# Gain loss after emitter–base stress: the low-injection assumption

**Problem.** Emitter–base stress adds a base current of ideality 2 to a power npn transistor and leaves its collector characteristic unchanged.

- (a) Derive the current dependence of the gain loss at low injection.
- (b) Identify where low injection enters.
- (c) Drop that assumption and find the first correction.
- (d) Decide whether the loss remains greatest at low collector current.
- (e) Evaluate the correction up to the onset of high injection.

## Premises

1. The base is one-dimensional, with area $A$, uniform acceptor density $N_A$ and fixed width $W$. It runs from the emitter side, $x=0$, to the collector side, $x=W$. It is quasi-neutral, so the hole and electron densities obey $p=N_A+n$.
2. Boltzmann statistics hold at a uniform temperature $T$, with $V_T=k_BT/q$ and $q$ the elementary charge. The electron diffusivity $D_n$ and the intrinsic density $n_i$ are constants.
3. The neutral base has no recombination and a flat hole quasi-Fermi level. The reverse-biased collector imposes $n(W)=0$.
4. All currents are driven by the same quasi-Fermi splitting $qV$ at the emitter–base junction. We take $V\gg V_T$ and drop the equilibrium terms. Terminal currents are counted as positive magnitudes.
5. Before stress, the base current is hole injection into an emitter that stays at low injection: $I_{B0}=(I_S/\beta_L)\,e^{V/V_T}$. Here $\beta_L$ is a constant and $I_S$ is defined in (1).
6. Stress adds $\Delta I_B=I_R\,e^{V/2V_T}$, with $I_R$ independent of $V$. It changes neither $I_C(V)$ nor $I_{B0}(V)$.

The assumption under examination is **low injection in the base**, $n\ll N_A$.

## (a) The low-injection result

With $p=N_A$, the junction law $np=n_i^2e^{V/V_T}$ gives $n(0)=(n_i^2/N_A)\,e^{V/V_T}$. The electrons diffuse down a linear profile, so

$$I_C=I_S\,e^{V/V_T},\qquad I_S=\frac{qAD_nn_i^2}{N_AW}. \tag{1}$$

The gains before and after stress are $\beta_0=I_C/I_{B0}$ and $\beta=I_C/(I_{B0}+\Delta I_B)$, compared at equal $I_C$. By premise 6, equal $I_C$ means equal $V$, so $I_{B0}$ cancels from the difference of the reciprocals:

$$\Delta\equiv\frac1\beta-\frac1{\beta_0}=\frac{I_R\,e^{V/2V_T}}{I_C}. \tag{2}$$

Eliminating $V$ with (1) gives the low-injection value

$$\boxed{\Delta_0=\frac{K}{\sqrt{I_C}}},\qquad K=\frac{I_R}{\sqrt{I_S}}. \tag{3}$$

The fractional gain loss is $L=1-\beta/\beta_0=\beta_0\Delta/(1+\beta_0\Delta)$. At low injection $\beta_0=\beta_L$, and $L$ becomes

$$L_0=\frac{1}{1+\sqrt{I_C/I_h}},\qquad I_h=(\beta_LK)^2. \tag{4}$$

Thus $I_h$ is the current at which (4) predicts half the gain. Both $\Delta_0$ and $L_0$ grow as $I_C$ falls.

## (b) Where the assumption enters

Equation (2) does not use low injection. The assumption enters when $V$ is eliminated through (1), and it was used twice in obtaining (1):

- In the junction law, $p(0)$ was replaced by $N_A$.
- In the transport, $p$ was taken as uniform, which removes the electric field and with it the electron drift current.

Both replacements omit terms of first order in $n(0)/N_A$, so both must be undone together.

## (c) The first correction

Define the injection level, a current scale and two reduced variables:

$$\delta=\frac{n(0)}{N_A},\qquad I_0=\frac{qAD_nN_A}{W},\qquad j=\frac{I_C}{I_0},\qquad u=\frac{I_S\,e^{V/V_T}}{I_0}.$$

**Junction law.** The condition $n(0)\,[N_A+n(0)]=n_i^2e^{V/V_T}$ becomes

$$u=\delta(1+\delta). \tag{5}$$

**Transport.** A flat hole quasi-Fermi level requires the field $E=(V_T/p)\,dp/dx$, and quasi-neutrality gives $dp/dx=dn/dx$. With the Einstein relation, the electron current density is

$$J_n=qD_n\left(\frac{dn}{dx}+\frac{nE}{V_T}\right)=qD_n\left(1+\frac{n}{N_A+n}\right)\frac{dn}{dx}.$$

Without recombination, $J_n=-I_C/A$ is independent of $x$. Integration across the base gives

$$\frac{I_CW}{qAD_n}=\int_0^{n(0)}\left(1+\frac{n}{N_A+n}\right)dn,$$

that is,

$$j=2\delta-\ln(1+\delta). \tag{6}$$

**Gain loss.** Substituting $e^{V/2V_T}=\sqrt{uI_0/I_S}$ into (2) yields

$$\Delta=\frac{K}{\sqrt{I_C}}\,F,\qquad F=\sqrt{\frac uj}=\sqrt{\frac{\delta(1+\delta)}{2\delta-\ln(1+\delta)}}. \tag{7}$$

**Expansion.** Equations (5) and (6) give $du/d\delta=1+2\delta$ and $dj/d\delta=(1+2\delta)/(1+\delta)$. Their ratio is

$$\frac{du}{dj}=1+\delta. \tag{8}$$

Inverting $j=\delta+\delta^2/2+O(\delta^3)$ gives $\delta=j-j^2/2+O(j^3)$. Integrating (8) from $u=0$ at $j=0$ then gives

$$u=j+\frac{j^2}{2}-\frac{j^3}{6}+O(j^4),\qquad F=1+\frac j4-\frac{11}{96}\,j^2+O(j^3).$$

To first order, therefore,

$$\boxed{\frac1\beta-\frac1{\beta_0}\simeq\frac{K}{\sqrt{I_C}}\left(1+\frac{I_C}{4I_0}\right)}. \tag{9}$$

The coefficient $1/4$ is the sum of two opposing parts. Correcting the junction law alone, with $j=\delta$, gives $F\simeq1+j/2$: a higher voltage is needed to inject the same electron density. Correcting the transport alone, with $u=\delta$, gives $F\simeq1-j/4$: drift carries part of the current, so a lower density suffices.

**Bound.** For $\delta>0$ we have $\ln(1+\delta)<\delta$, so (6) implies $0<\delta<j$. Integrating (8) between these limits gives $j<u<j+j^2/2$, and hence

$$1<F<\sqrt{1+j/2}<1+j/4. \tag{10}$$

Equation (3) thus underestimates $\Delta$ and equation (9) overestimates it, at every current for which premises 1–6 hold.

## (d) Where the loss is greatest

The local ideality of the collector current follows from (5), (6) and (8):

$$m=\frac{1}{V_T}\frac{dV}{d\ln I_C}=\frac ju\,\frac{du}{dj}=2-\frac{\ln(1+\delta)}{\delta}.$$

It lies between 1 and 2. Since $d\ln F/d\ln I_C=(m-1)/2$, the factor $F$ rises with current. From (2), the logarithmic slope of $\Delta$ is

$$s=\frac{d\ln\Delta}{d\ln I_C}=\frac m2-1=-\frac{\ln(1+\delta)}{2\delta}. \tag{11}$$

This tends to $-1/2$ as $\delta\to0$ and is negative for every $\delta>0$. Hence $\Delta$ still falls monotonically with current.

For the fractional loss, the unstressed gain must be corrected too. Premise 5 gives $\beta_0=\beta_Lj/u=\beta_L/F^2$, so $\beta_0\Delta=\sqrt{I_h/I_C}\,/F$ and

$$L=\frac{1}{1+F\sqrt{I_C/I_h}}\simeq L_0\left[1-(1-L_0)\,\frac j4\right]. \tag{12}$$

The product $F\sqrt{I_C}$ rises with current, so **the fractional loss also remains greatest at low collector current**.

At fixed $I_C$ the correction raises $\Delta$ but lowers $L$. The higher junction voltage multiplies the stress current by $F$ and the original base current by $F^2$, so the stress current becomes a smaller share of the total.

## (e) Size in a model power transistor

Take a model device with these assumed parameters:

- area $A$ = 0.1 cm² and base width $W$ = 10 µm;
- base doping $N_A$ = 10¹⁶ cm⁻³ and diffusivity $D_n$ = 25 cm²/s;
- low-injection gain $\beta_L$ = 50;
- stress damage corresponding to $I_h$ = 2.5 mA.

These give $I_0$ = 4.01 A. Define the onset of high injection by $\delta=1$. By (6) it lies at $I_C=(2-\ln2)\,I_0$ = 5.23 A.

For each row, solve (6) for $\delta$ and evaluate (3), (7), (4) and (12). The last row is the onset.

| $I_C$ (A) | $\delta$ | $\Delta_0$ | $\Delta$ | $F-1$ (%) | $j/4$ (%) | $L_0$ (%) | $L$ (%) |
|---|---|---|---|---|---|---|---|
| 0.01 | 0.00249 | 0.0100 | 0.0100 | 0.0623 | 0.0624 | 33.3 | 33.3 |
| 0.1 | 0.0247 | 0.00316 | 0.00318 | 0.617 | 0.624 | 13.7 | 13.6 |
| 1 | 0.227 | 0.00100 | 0.00106 | 5.68 | 6.24 | 4.76 | 4.52 |
| 3 | 0.614 | 5.77 × 10⁻⁴ | 6.64 × 10⁻⁴ | 15.0 | 18.7 | 2.81 | 2.45 |
| 5.23 | 1 | 4.37 × 10⁻⁴ | 5.41 × 10⁻⁴ | 23.7 | 32.7 | 2.14 | 1.74 |

The correction to $\Delta$ reaches 1% at 0.163 A. A value of $K$ inferred from (3) at a single current equals $KF$. Inferred at 1 A in this model, it is too high by 5.68%, and so is every $\Delta_0$ projected from it.

The plot below shows the correction $\Delta/\Delta_0-1=F-1$ against $I_C$ for the model device, with $I_0$ = 4.01 A, together with the first-order term $j/4$ and the upper bound $\sqrt{1+j/2}-1$ from (10). The three curves coincide at low current, but the full result rises more slowly and stays below the other two. At the onset of high injection, 5.23 A, it is 23.7%, against 28.6% for the bound and 32.7% for the first-order term.

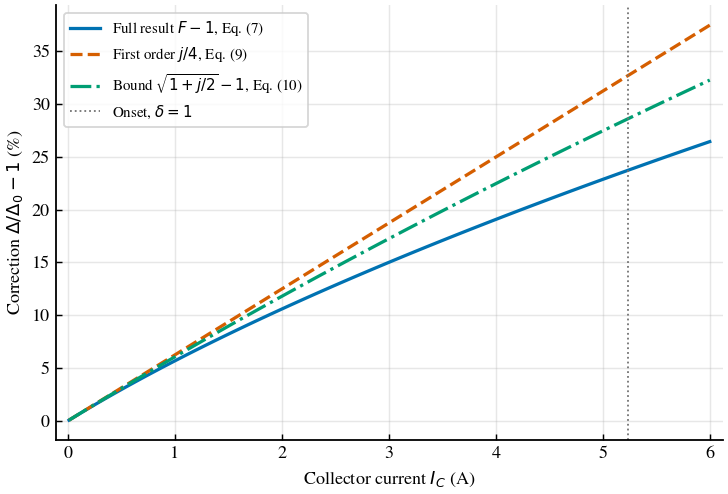

At the onset,

$$F=\sqrt{\frac{2}{2-\ln2}},\qquad s=-\frac{\ln2}{2},$$

which evaluate to 1.24 and −0.347, independently of the device parameters. Because $F$ rises with current, under premises 1–6 the value of $1/\beta-1/\beta_0$ exceeds $K/\sqrt{I_C}$ by **at most 23.7% up to the onset of high injection**.